# Lifetime gain from fluorine passivation: limits and scaling

## Premises and basic result

Take a pMOSFET with a SiON gate dielectric under constant negative gate bias. Write $\Delta V(t)$ for the magnitude of its mean threshold shift after stress time $t$. The shift comes from precursors that are neutral at $t=0$ and capture one hole each. Captures are independent and first order, with capture time $\tau$, and emission during stress is left out. With $N(\tau)\,d\tau$ precursors per area between $\tau$ and $\tau+d\tau$, all at the substrate interface,

$$\Delta V(t)=\frac{q}{C_{ox}}\int_0^\infty N(\tau)\left(1-e^{-t/\tau}\right)d\tau ,\qquad C_{ox}=\frac{\varepsilon_0\varepsilon_r}{t_{ox}} .$$

Fluorine from the BF$_2$-doped gate is taken to remove a fraction $\theta$ of the precursors before stress. Two conditions define "unchanged kinetics":

- The surviving precursors keep their capture times.
- The removed fraction is the same at every $\tau$, so $N(\tau)\to(1-\theta)N(\tau)$.

Oxide field, temperature and $C_{ox}$ are the same with and without fluorine. The factor $1-\theta$ then leaves the integral, and the whole curve is scaled down: $\Delta V_F(t)=(1-\theta)\Delta V(t)$.

Lifetime is the time at which the shift reaches a fixed value $V^*$. Call it $t_0$ without fluorine and $t_F$ with it. If $\Delta V=At^n$ holds from $t_0$ to $t_F$, then $At_0^n=V^*=(1-\theta)At_F^n$, and the gain is

$$G\equiv\frac{t_F}{t_0}=(1-\theta)^{-1/n}. \tag{1}$$

## Dimensional analysis

In the power law, $A$ has the dimension of voltage over time$^n$. From $A$ and $V^*$ a single time can be formed, $(V^*/A)^{1/n}$. Both lifetimes are proportional to it, so it cancels in $G$. What remains is a function of the pure numbers $\theta$ and $n$.

A finite number of precursors adds a second voltage, the shift $V_m$ with every precursor charged:

$$V_m=\frac{qN_0t_{ox}}{\varepsilon_0\varepsilon_r},\qquad N_0=\int_0^\infty N(\tau)\,d\tau .$$

This brings in a third number, $v=V^*/V_m$. The gain can now depend on the failure criterion, the thickness and the precursor density, all through $v$.

## General law and the local exponent

Let $m(V)=d\ln\Delta V/d\ln t$ be the local exponent of the fluorine-free curve, evaluated where the shift equals $V$. The device with fluorine fails when the fluorine-free curve would stand at $V^*/(1-\theta)$. Integrating $d\ln t=dV/(Vm)$ gives, for any rising curve that reaches this value,

$$\ln G=\int_{V^*}^{V^*/(1-\theta)}\frac{dV}{V\,m(V)} . \tag{2}$$

With constant $m=n$ this is equation (1). For small $\theta$, $\ln G=\theta/m(V^*)+O(\theta^2)$: the first-order gain needs the slope at the criterion and nothing else about the curve.

A logarithmic law shows what the second order does. For $\Delta V=V_1+B\ln(t/t_1)$ the local exponent is $m=B/V$, and equation (2) gives

$$\ln G=\frac{V^*}{B}\,\frac{\theta}{1-\theta}.$$

Match the slope at the criterion by setting $B/V^*=n$. The logarithmic law has $n\ln G=\theta+\theta^2+\dots$, while the power law has $n\ln G=\theta+\theta^2/2+\dots$. For an assumed exponent $n=$ 0.2 and an assumed $\theta=$ 0.5, the gains are 148 for the logarithmic law and 32 for the power law. Equal slopes at $V^*$ therefore do not fix the gain at large $\theta$.

## Regimes of the removed fraction

Equation (1) can be written $\ln G=-\ln(1-\theta)/n=\theta/n+\theta^2/(2n)+\theta^3/(3n)+\dots$. For $n\ll1$ it has three regimes.

**Linear, $\theta\ll n$.** Expanding $G$ itself,

$$G=1+\frac{\theta}{n}+\frac{1+n}{2n^2}\theta^2+\dots$$

The quadratic term equals the linear one at $\theta=2n/(1+n)$. The small parameter is thus $\theta/n$, and a small $\theta$ alone does not justify the linear form.

**Exponential, $n\ll\theta\ll\sqrt{2n}$.** The first term of $\ln G$ is large while the second is still small:

$$G=e^{\theta/n}\left[1+\frac{\theta^2}{2n}+\dots\right].$$

**Algebraic, $\theta\gtrsim\sqrt{2n}$.** The surviving fraction $r=1-\theta$ is the natural variable, and $G=r^{-1/n}$. Halving $r$ multiplies the lifetime by $2^{1/n}$.

The crossovers $\theta=n$ and $\theta=\sqrt{2n}$ are separated by the factor $\sqrt{2/n}$, so the exponential window widens as $n$ falls. For the assumed $n$ they lie at 0.2 and 0.632.

At $\theta=$ 0.1, also assumed, the linear form gives 1.50, the quadratic form 1.65, the leading exponential 1.65, and equation (1) 1.69.

For design the inverse is useful:

$$\theta=1-G^{-n}=n\ln G-\tfrac12(n\ln G)^2+\dots$$

A tenfold lifetime requires $\theta=$ 0.369 for the assumed exponent.

## Regimes of the exponent

Differentiating $\ln G=-\ln(1-\theta)/n$ gives the sensitivities

$$\frac{\partial\ln G}{\partial\theta}=\frac{1}{n(1-\theta)},\qquad \frac{\partial\ln G}{\partial n}=-\frac{\ln G}{n}.$$

A small relative error in $n$ is multiplied by $\ln G$ when it passes into the relative error of $G$.

**$n\to0$ at fixed $\theta$.** With $L=-\ln(1-\theta)$, the gain grows as $e^{L/n}$. It becomes large when $n\ll L$.

**$n\to1$.** Set $n=1-\delta$. Since $1/n=1+\delta+\dots$,

$$G=\frac{1}{1-\theta}\left[1-\delta\ln(1-\theta)+\dots\right].$$

The limit is the gain for a shift linear in time. The correction is positive and stays small while $\delta L\ll1$.

## A trapping model with a ceiling

Equation (1) gives a finite lifetime for every $\theta<1$. A finite precursor population cannot do so, because its shift is bounded by $(1-\theta)V_m$. To find where the power law ends, choose a distribution that produces one:

$$N(\tau)=N_0\,\frac{n\,\tau^{n-1}}{\tau_m^{\,n}}\quad(0<\tau<\tau_m),\qquad 0<n<1,$$

and zero above $\tau_m$. With $x=t/\tau_m$ and $u=\tau/\tau_m$, the charged fraction is

$$f(x)=\int_0^1 n u^{n-1}\left(1-e^{-x/u}\right)du .$$

Integrate by parts and then substitute $s=x/u$:

$$f(x)=1-e^{-x}+x^n\,\Gamma(1-n,x),\qquad \Gamma(a,x)=\int_x^\infty s^{a-1}e^{-s}ds. \tag{3}$$

The failure condition $(1-\theta)f(x)=v$ contains $\theta$ and $v$ in one combination:

$$f(x)=w,\qquad w=\frac{v}{1-\theta}.$$

One curve $x(w)$ therefore holds all lifetimes at given $n$, and $G=x(w)/x(v)$. It has a finite solution for $w<1$, that is, for

$$\theta<\theta_c=1-v=1-\frac{C_{ox}V^*}{qN_0}.$$

Here $C_{ox}V^*/q$ is the density of trapped holes needed to reach the criterion. At or above $\theta_c$ the survivors cannot supply them at any finite time.

### Early times: the power law and its correction

For small $x$, $\Gamma(1-n,x)=\Gamma(1-n)-x^{1-n}/(1-n)+\dots$, so

$$f(x)=\Gamma(1-n)\,x^n-\frac{n}{1-n}\,x+O(x^2).$$

The first term is the power law, with $A=V_m\Gamma(1-n)\tau_m^{-n}$. Let $x_p(w)=[w/\Gamma(1-n)]^{1/n}$ be its solution. Using $(1-n)\Gamma(1-n)=\Gamma(2-n)$, the next term gives

$$x(w)=x_p\left[1+\frac{x_p^{\,1-n}}{\Gamma(2-n)}+\dots\right],$$

$$G=(1-\theta)^{-1/n}\left[1+\frac{x_p(w)^{1-n}-x_p(v)^{1-n}}{\Gamma(2-n)}+\dots\right]. \tag{4}$$

The correction is positive. Its sign holds beyond this order: differentiating equation (3) gives $x f'=n x^n\Gamma(1-n,x)$, and hence

$$m=\frac{x f'}{f}=n\left[1-\frac{1-e^{-x}}{f}\right]<n\qquad(x>0).$$

By equation (2), a smaller $m$ means a larger gain. In this model equation (1) is a lower bound on $G$ for every $0<\theta<\theta_c$.

The correction to $t_F$ reaches one tenth where $x_p^{1-n}=\Gamma(2-n)/10$, which gives

$$\theta_{1/10}=1-\frac{v}{\Gamma(1-n)}\left[\frac{10}{\Gamma(2-n)}\right]^{n/(1-n)} .$$

For small $n$, $\ln\Gamma(1-n)=\gamma n+\dots$ with Euler's constant $\gamma$, so $x_p\to e^{-\gamma}w^{1/n}$. Writing $w=1-\varepsilon$ near the ceiling, $w^{1/n}\approx e^{-\varepsilon/n}$. The departure from the power law thus sets in at $\varepsilon\sim n$, or $\theta_c-\theta\sim nv$. For $n$ near 1 the power-law window instead requires $(1-n)\ln(1/x)\gg1$.

### Late times: the approach to the ceiling

The uncharged fraction is $1-f=\int_0^1nu^{n-1}e^{-x/u}du$. For large $x$ the integral comes from $u$ near 1, and

$$1-f=\frac{n e^{-x}}{x}\left[1-\frac{1+n}{x}+\dots\right].$$

Set this equal to $\varepsilon=1-w$. The leading equation $xe^x=n/\varepsilon$ is solved by the Lambert function, $X=W(n/\varepsilon)$. Putting $x=X+\delta x$ into the logarithm of the full equation gives $\delta x\,(1+1/X)=-(1+n)/X$, so

$$x=X-\frac{1+n}{1+X}+\dots,\qquad \varepsilon=\frac{\theta_c-\theta}{1-\theta}. \tag{5}$$

The lifetime diverges at $\theta_c$, but as $\tau_m\ln(1/\varepsilon)$ to leading order. At $\varepsilon=$ 10⁻⁶ equation (5) gives $x=$ 9.80, against 9.82 from the numerical solution of equation (3).

## Precursors that fluorine cannot reach

Let a share $\rho$ of the precursors be out of reach, the same share at every $\tau$, and let $\theta$ now denote the removed fraction of the rest. With $r=1-\theta$, the surviving fraction is $\rho+(1-\rho)r$, and in the power-law range

$$G=\left[\rho+(1-\rho)r\right]^{-1/n}.$$

- **Reachable survivors dominate.** $G=[(1-\rho)r]^{-1/n}\left[1-\dfrac{\rho}{n(1-\rho)r}+\dots\right]$.
- **Unreachable precursors dominate.** $G=\rho^{-1/n}\left[1-\dfrac{(1-\rho)r}{n\rho}+\dots\right]$.

The two contributions are equal at $r=\rho/(1-\rho)$, which lies in the range $r<1$ if $\rho<1/2$. The factor $1/n$ in both corrections widens the crossover: they reach order one at $r=\rho/[n(1-\rho)]$ and at $r=n\rho/(1-\rho)$.

Complete removal of the reachable precursors gives a finite lifetime if $\rho>v$. If $\rho<v$, the ceiling of the previous section is met first.

## Numbers for the SiON model device

The following values are assumed: $t_{ox}=$ 2 nm, $\varepsilon_r=$ 5, $N_0=$ 2 × 10¹² cm$^{-2}$ and $\tau_m=$ 10⁸ s. The exponent stays at $n=$ 0.2, and the criterion is $V^*=$ 30 mV. The results belong to this model device.

The full shift is $V_m=$ 145 mV, so $v=$ 0.207. Failure needs 4.14 × 10¹¹ trapped holes per cm$^2$. Without fluorine the lifetime from equation (3) is $t_0=$ 1.79 × 10⁴ s.

The removed fractions in the table are assumed. The last two columns come from the numerical solution of $f(x)=w$.

The removed fraction $\theta$ is varied in the plot of the gain $G$ from equation (1), equation (4) and the full model, with $n=$ 0.2 and $v=$ 0.207 held fixed. The three curves nearly coincide at small $\theta$ and separate visibly around $\theta_{1/10}$, the marked value. Towards the ceiling $\theta_c$ the full model rises most steeply, and the power law stays lowest.

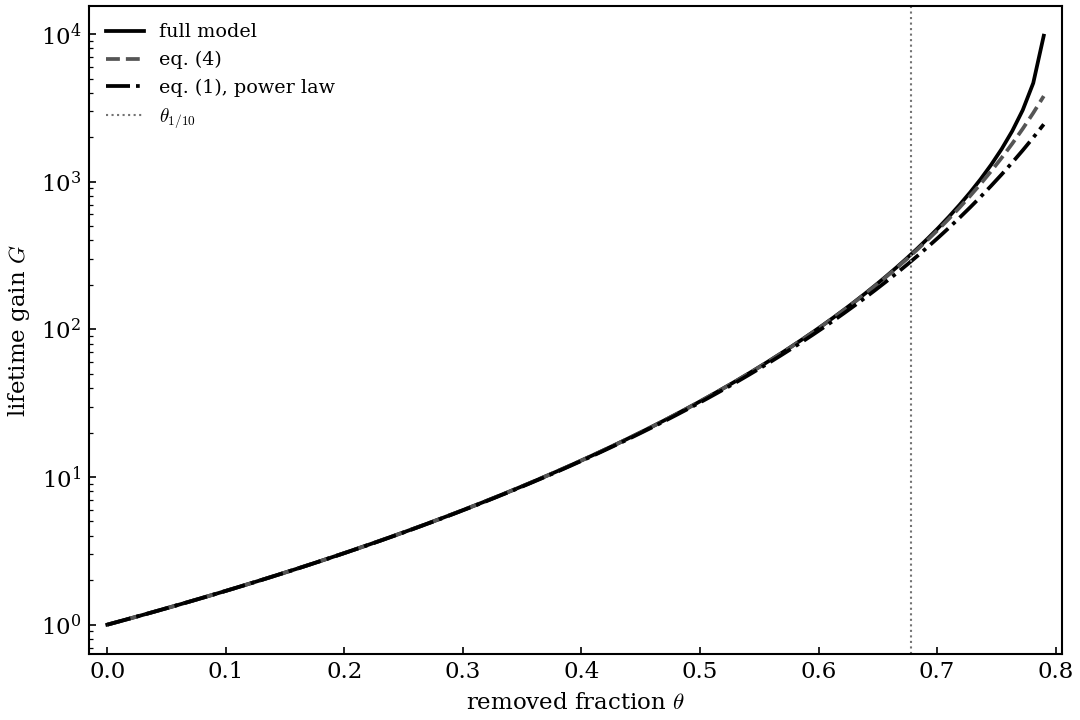

| $\theta$ | $w$ | $G$, eq. (1) | $G$, eq. (4) | $G$, full model | $t_F$ (s) |
|---|---|---|---|---|---|
| 0.1 | 0.230 | 1.69 | 1.69 | 1.69 | 3.03 × 10⁴ |
| 0.3 | 0.296 | 5.95 | 5.97 | 5.97 | 1.07 × 10⁵ |
| 0.5 | 0.414 | 32 | 32.5 | 32.5 | 5.82 × 10⁵ |
| 0.7 | 0.691 | 412 | 466 | 477 | 8.54 × 10⁶ |
| 0.78 | 0.942 | 1940 | 2830 | 4380 | 7.83 × 10⁷ |

In the last row the full gain is more than twice the power-law value. The crossovers of this device are:

| Crossover | Condition | $\theta$ |
|---|---|---|
| Linear to exponential | $\theta=n$ | 0.2 |
| Exponential to algebraic | $\theta=\sqrt{2n}$ | 0.632 |
| One-tenth correction to $t_F$ | $\theta=\theta_{1/10}$ | 0.678 |
| No finite lifetime | $\theta=\theta_c$ | 0.793 |

If an assumed share $\rho=$ 0.4 is out of reach, then $\rho>v$ and the gain stays finite. Its upper limit is 97.7 from the power law and 102 from the full model.

**Scaling with thickness and density.** At fixed oxide field, $n$ and $\tau_m$, the power-law lifetime varies as $(N_0t_{ox}/V^*)^{-1/n}$. Doubling $t_{ox}$ shortens it by the factor $2^{1/n}=$ 32, while the gain of equation (1) is unchanged. The ceiling does move: $v$ halves, and $\theta_c$ rises from 0.793 to 0.896. 